\textbf{Lecturer.} Take a die on which oxide of thickness $z_0$ covers patterned polysilicon of step height $z_1$. The oxide is deposited conformally, so its surface starts with the same step $z_1$. We want the oxide lost above the polysilicon after polishing for a time $t$, and then the spread of remaining thickness across the die.

\textbf{Student.} What do you call density? The polysilicon mask, or the oxide surface that the pad meets?

\textbf{Lecturer.} The oxide surface. Divide the die into small cells and let $d(\mathbf{x})$ be the fraction of the cell at $\mathbf{x}$ whose oxide surface is raised. I assume $0<d<1$ in every cell, so each cell has both raised and down areas. I also assume vertical sides on the raised oxide, so $d$ does not change as the tops wear down.

\textbf{Student.} A pad is stiff. Surely a cell can't know its pressure from its own density alone.

\textbf{Lecturer.} That is why we introduce an effective density. Let $w(\mathbf{s})\ge 0$ be a weight that describes how the pad averages over its surroundings, with
\begin{equation}
\int w(\mathbf{s})\,d^2s=1,\qquad
\rho(\mathbf{x})=\int w(\mathbf{s})\,d(\mathbf{x}-\mathbf{s})\,d^2s .
\label{eq:rho}
\end{equation}
Since $\rho$ is a weighted mean of numbers between 0 and 1, it satisfies $0<\rho<1$. At the die edge the integral continues into the neighbouring dies, which repeat the same layout.

\textbf{Student.} Now you need a pressure. Where does it come from?

\textbf{Lecturer.} Start with a uniform layout of density $\rho$ under a nominal pressure $P_0$. While the step exists, I assume that the down areas carry no load. On an area $A$ the raised tops cover $\rho A$, so force balance reads
\begin{equation}
p\,\rho A=P_0A
\quad\Longrightarrow\quad
p=\frac{P_0}{\rho}.
\label{eq:pressure}
\end{equation}

\textbf{Student.} That is a uniform layout. On a real floor plan the pressure changes from place to place, and you can't pull it out of the average.

\textbf{Lecturer.} Correct, so for a varying layout I take a separate premise: the raised tops at $\mathbf{x}$ carry the pressure they would carry on a uniform layout of density $\rho(\mathbf{x})$. Equation \eqref{eq:pressure} then holds site by site. This is a closure of the model, and force balance alone does not supply it.

\textbf{Student.} And if a neighbouring region loses its step first? Its surface is then in full contact, and its density should jump to 1.

\textbf{Lecturer.} The model keeps $\rho(\mathbf{x})$ at the value computed from the starting layout until the step at $\mathbf{x}$ has gone. That is part of the same closure. It makes each site's equation independent of its neighbours' history.

\textbf{Student.} Fine. What turns pressure into removal?

\textbf{Lecturer.} Preston's law, with a removal rate proportional to pressure and to relative speed. I assume that the coefficient $k_P$ and the speed $V$ are the same everywhere and constant in time. A blanket film carries $P_0$, so its rate is
\begin{equation}
K=k_PVP_0 .
\end{equation}
The raised film at a site with a step carries $P_0/\rho$, so its rate is $k_PVP_0/\rho=K/\rho$.

\textbf{Student.} Then what happens once the step has gone?

\textbf{Lecturer.} The cell is flat and all of it touches the pad. I assume that it then carries $P_0$, whatever the height of distant regions. Raised and down areas both polish at $K$ from then on.

Let $U$ be the thickness lost by the raised film and $D$ the thickness lost by the down film. The remaining step is $z_1-U+D$. The premises give
\begin{equation}
\begin{aligned}
\frac{dU}{dt}&=\frac{K}{\rho}, & \frac{dD}{dt}&=0
&&\text{while the step remains},\\
\frac{dU}{dt}&=K, & \frac{dD}{dt}&=K
&&\text{after it has gone},
\end{aligned}
\label{eq:rates}
\end{equation}
with $U=D=0$ at $t=0$.

\textbf{Student.} The switch depends on the solution itself. How do you know when to change equations?

\textbf{Lecturer.} During the first stage $D=0$, so the step vanishes when $U=z_1$. Integrating the first line of \eqref{eq:rates} gives $U=Kt/\rho$. Setting this equal to $z_1$ gives the clearing time
\begin{equation}
t_c=\frac{\rho z_1}{K}.
\label{eq:tc}
\end{equation}
A sparse site has a small $\rho$, so it clears early.

For $t\ge t_c$ the raised film has already lost $z_1$ and continues at the blanket rate:
\begin{equation}
U=z_1+K(t-t_c)
=z_1+Kt-\rho z_1
=z_1(1-\rho)+Kt .
\end{equation}
The removal law is therefore
\begin{equation}
U(\rho,t)=
\begin{cases}
\dfrac{Kt}{\rho}, & 0\le t\le \dfrac{\rho z_1}{K},\\
z_1(1-\rho)+Kt, & t\ge \dfrac{\rho z_1}{K}.
\end{cases}
\label{eq:loss}
\end{equation}
At the joining time both lines equal $z_1$, so $U$ is continuous. The remaining oxide above the polysilicon is
\begin{equation}
z=z_0-U(\rho,t),
\end{equation}
provided that $U<z_0$. That last condition keeps the polish inside the oxide.

\textbf{Student.} The second line troubles me. After clearing, every site polishes at $K$, yet the loss still remembers $\rho$.

\textbf{Lecturer.} It remembers how long the site polished faster than a blanket. The excess rate is $K/\rho-K$ and it lasts for $t_c$. Their product is
\begin{equation}
\left(\frac{K}{\rho}-K\right)\frac{\rho z_1}{K}
=z_1(1-\rho),
\end{equation}
which is the extra term in \eqref{eq:loss}. Equal rates afterwards preserve that head start.

\textbf{Student.} I'd like an independent check. Your closure didn't follow from force balance on a varying layout. Does the model remove the right volume?

\textbf{Lecturer.} We can compute it. After clearing, the down film has polished at $K$ for the time $t-t_c$, so
\begin{equation}
D=K(t-t_c)=Kt-\rho z_1 .
\end{equation}
A cell has a fraction $d$ of raised area and $1-d$ of down area. Its mean loss is
\begin{equation}
\begin{aligned}
dU+(1-d)D
&=d\,[z_1(1-\rho)+Kt]+(1-d)[Kt-\rho z_1]\\
&=Kt+z_1\,[d(1-\rho)-(1-d)\rho]\\
&=Kt+z_1(d-\rho).
\end{aligned}
\label{eq:cell}
\end{equation}

\textbf{Student.} So a single cell does not lose $Kt$ on average.

\textbf{Lecturer.} It does when $d=\rho$. Otherwise the difference is $z_1(d-\rho)$. Now average over one repeat of the die array and write that mean as $\langle\cdot\rangle$. Shifting a periodic layout does not change its mean, so \eqref{eq:rho} gives
\begin{equation}
\langle\rho\rangle
=\int w(\mathbf{s})\,\langle d(\mathbf{x}-\mathbf{s})\rangle\,d^2s
=\langle d\rangle\int w(\mathbf{s})\,d^2s
=\langle d\rangle .
\label{eq:mean}
\end{equation}
The extra term in \eqref{eq:cell} averages to zero. Once every site has cleared, the die has lost a mean thickness $Kt$, the same as a blanket film.

\textbf{Student.} Is that also true while steps remain?

\textbf{Lecturer.} Before the first site clears, the mean loss is $\langle d\,U\rangle=Kt\langle d/\rho\rangle$. Equation \eqref{eq:mean} does not make $\langle d/\rho\rangle$ equal to 1. The volume balance I have proved applies after all sites have cleared.

There is a geometric reading too. Measure heights from the base of the polysilicon step. The raised surface is at $z_1+z_0-U$ and the down surface at $z_0-D$. After clearing both are at
\begin{equation}
h(\mathbf{x},t)=z_0+\rho(\mathbf{x})z_1-Kt .
\label{eq:height}
\end{equation}
The cell-averaged starting height was $z_0+d(\mathbf{x})z_1$. Averaging it with $w$ gives $z_0+\rho(\mathbf{x})z_1$. The final surface is thus the starting surface smoothed by the pad weight and lowered by $Kt$.

\textbf{Student.} Then each cell is flat, but the die isn't. Which sites set the range?

\textbf{Lecturer.} Hold $t$ fixed and vary $\rho$. A site with $\rho>Kt/z_1$ still has its step, and its loss $Kt/\rho$ falls as $\rho$ rises. A site with $\rho<Kt/z_1$ has cleared, and its loss $z_1(1-\rho)+Kt$ also falls as $\rho$ rises. The two expressions meet at $\rho=Kt/z_1$. So for $t>0$ the loss decreases with density throughout.

Let $\rho_{\min}$ and $\rho_{\max}$ be the least and greatest effective densities on the die, with $\rho_{\min}<\rho_{\max}$. The sparsest site loses most and the densest loses least. Because $z_0$ is common to all sites, the range of remaining thickness is
\begin{equation}
R(t)=U(\rho_{\min},t)-U(\rho_{\max},t).
\end{equation}

\textbf{Student.} Does that range simply grow until it stops?

\textbf{Lecturer.} Let's put \eqref{eq:loss} into it, with the clearing times
\begin{equation}
t_1=\frac{\rho_{\min}z_1}{K},\qquad
t_2=\frac{\rho_{\max}z_1}{K}.
\end{equation}
Before $t_1$ both sites have steps. Between $t_1$ and $t_2$ the sparse site has cleared and the dense one has not. After $t_2$ both have cleared. Hence
\begin{equation}
R(t)=
\begin{cases}
Kt\left(\dfrac{1}{\rho_{\min}}-\dfrac{1}{\rho_{\max}}\right),
& 0\le t\le t_1,\\
z_1(1-\rho_{\min})+Kt-\dfrac{Kt}{\rho_{\max}},
& t_1\le t\le t_2,\\
z_1(\rho_{\max}-\rho_{\min}),
& t\ge t_2 .
\end{cases}
\label{eq:range}
\end{equation}
In the first interval the range grows. In the second its slope is $K(1-1/\rho_{\max})$, which is negative because $\rho_{\max}<1$. The range therefore passes through a maximum at $t_1$:
\begin{equation}
R_{\mathrm{peak}}
=Kt_1\left(\frac{1}{\rho_{\min}}-\frac{1}{\rho_{\max}}\right)
=z_1\left(1-\frac{\rho_{\min}}{\rho_{\max}}\right).
\label{eq:peak}
\end{equation}

\textbf{Student.} Why should it shrink? The sparse site is still losing oxide.

\textbf{Lecturer.} It is, but at $K$. The dense site still has its step and loses oxide at the greater rate $K/\rho_{\max}$. It catches up until its own step disappears at $t_2$. From then on the rates are equal and the range is frozen at
\begin{equation}
R_\infty=z_1(\rho_{\max}-\rho_{\min}).
\label{eq:frozen}
\end{equation}
Comparing \eqref{eq:peak} with \eqref{eq:frozen} gives $R_{\mathrm{peak}}=R_\infty/\rho_{\max}$.

\textbf{Student.} Suppose I deposit more oxide and polish longer. Don't I get a flatter die?

\textbf{Lecturer.} Not in this model once $t\ge t_2$. Neither $z_0$ nor $t$ appears in \eqref{eq:frozen}. Extra time lowers all sites equally, and extra oxide raises all sites equally.

\textbf{Student.} A faster slurry, then?

\textbf{Lecturer.} $K$ has cancelled as well. It changes the time at which the range freezes, but leaves the frozen value alone as long as $\rho$ is unchanged.

\textbf{Student.} So I'm left with the layout.

\textbf{Lecturer.} For a given step and pad weight, yes. If the allowed range is $B$, equation \eqref{eq:frozen} requires
\begin{equation}
\rho_{\max}-\rho_{\min}\le\frac{B}{z_1}.
\label{eq:budget}
\end{equation}
Adding raised dummy features in the sparse regions increases $d$ there, and through \eqref{eq:rho} it increases $\rho$. If the fill leaves $\rho_{\max}$ unchanged, the sparsest site must reach
\begin{equation}
\rho_{\min}\ge\rho_{\max}-\frac{B}{z_1}.
\label{eq:fill}
\end{equation}

\textbf{Student.} Must the local densities meet the same limit?

\textbf{Lecturer.} No. The condition concerns $\rho$. A weighted mean lies between the least and greatest local densities, so
\begin{equation}
\rho_{\max}-\rho_{\min}\le d_{\max}-d_{\min}.
\end{equation}
Bringing the local spread below $B/z_1$ is sufficient, but \eqref{eq:budget} does not require it.

\textbf{Student.} Give me numbers for oxide over a MEMS polysilicon layer.

\textbf{Lecturer.} The polysilicon step is $z_1=$ 2000~nm. For a model die, assume an initial oxide thickness $z_0=$ 5000~nm, a blanket rate $K=$ 4~nm/s, and effective densities $\rho_{\min}=$ 0.3 and $\rho_{\max}=$ 0.8. Polish for 500~s.

The sparsest site clears at $t_1=$ 150~s and the densest at $t_2=$ 400~s. The polish ends after $t_2$, so the second line of \eqref{eq:loss} applies to both:
\begin{equation}
\begin{aligned}
U(\rho_{\min})&=z_1(1-\rho_{\min})+Kt=3400\ \mathrm{nm},\\
U(\rho_{\max})&=z_1(1-\rho_{\max})+Kt=2400\ \mathrm{nm}.
\end{aligned}
\end{equation}
The oxide left above the polysilicon is 1600~nm at the sparsest site and 2600~nm at the densest. Both are positive, so the polish has stayed inside the oxide.

\textbf{Student.} And the range on the way there?

\textbf{Lecturer.} It peaks at 1250~nm when the sparsest site clears, then falls to the frozen value
\begin{equation}
R_\infty=z_1(\rho_{\max}-\rho_{\min})=1000\ \mathrm{nm}.
\end{equation}

\textbf{Student.} What if my range budget is 400~nm?

\textbf{Lecturer.} Equation \eqref{eq:budget} allows an effective-density spread of 0.20. With $\rho_{\max}$ unchanged, \eqref{eq:fill} asks the fill to raise the least effective density from 0.3 to at least 0.60.

The range $R(t)$ is plotted against polishing time for the original layout and for the layout filled to $\rho_{\min}=$ 0.60, with $z_1=$ 2000~nm, $K=$ 4~nm/s and $\rho_{\max}=$ 0.8 held fixed. Both curves rise to a peak when the sparsest site clears, then fall until they freeze at $t_2=$ 400~s. The fill lowers the peak and brings the frozen range down to the budget, although the range still exceeds the budget for a while on the way.

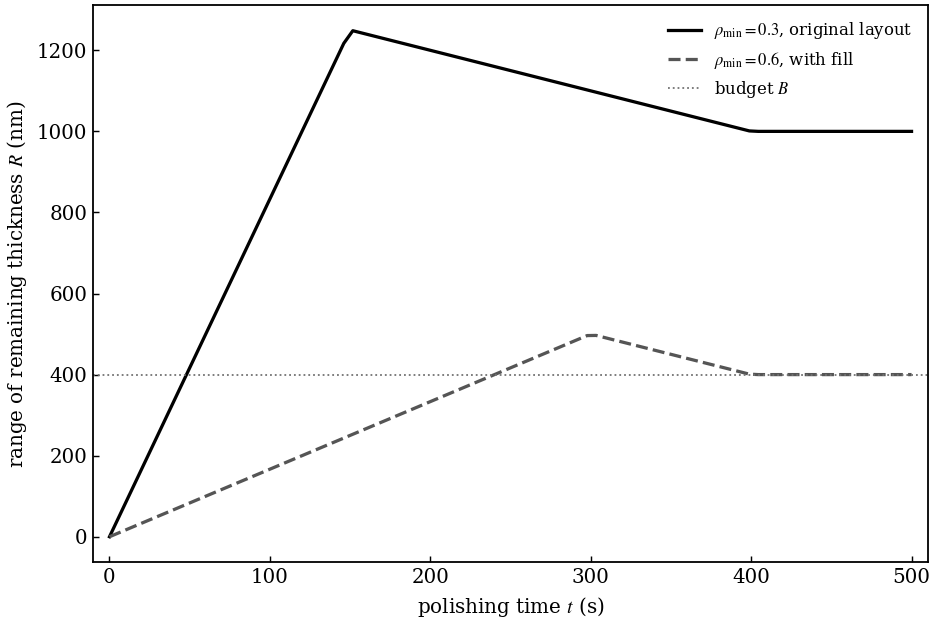

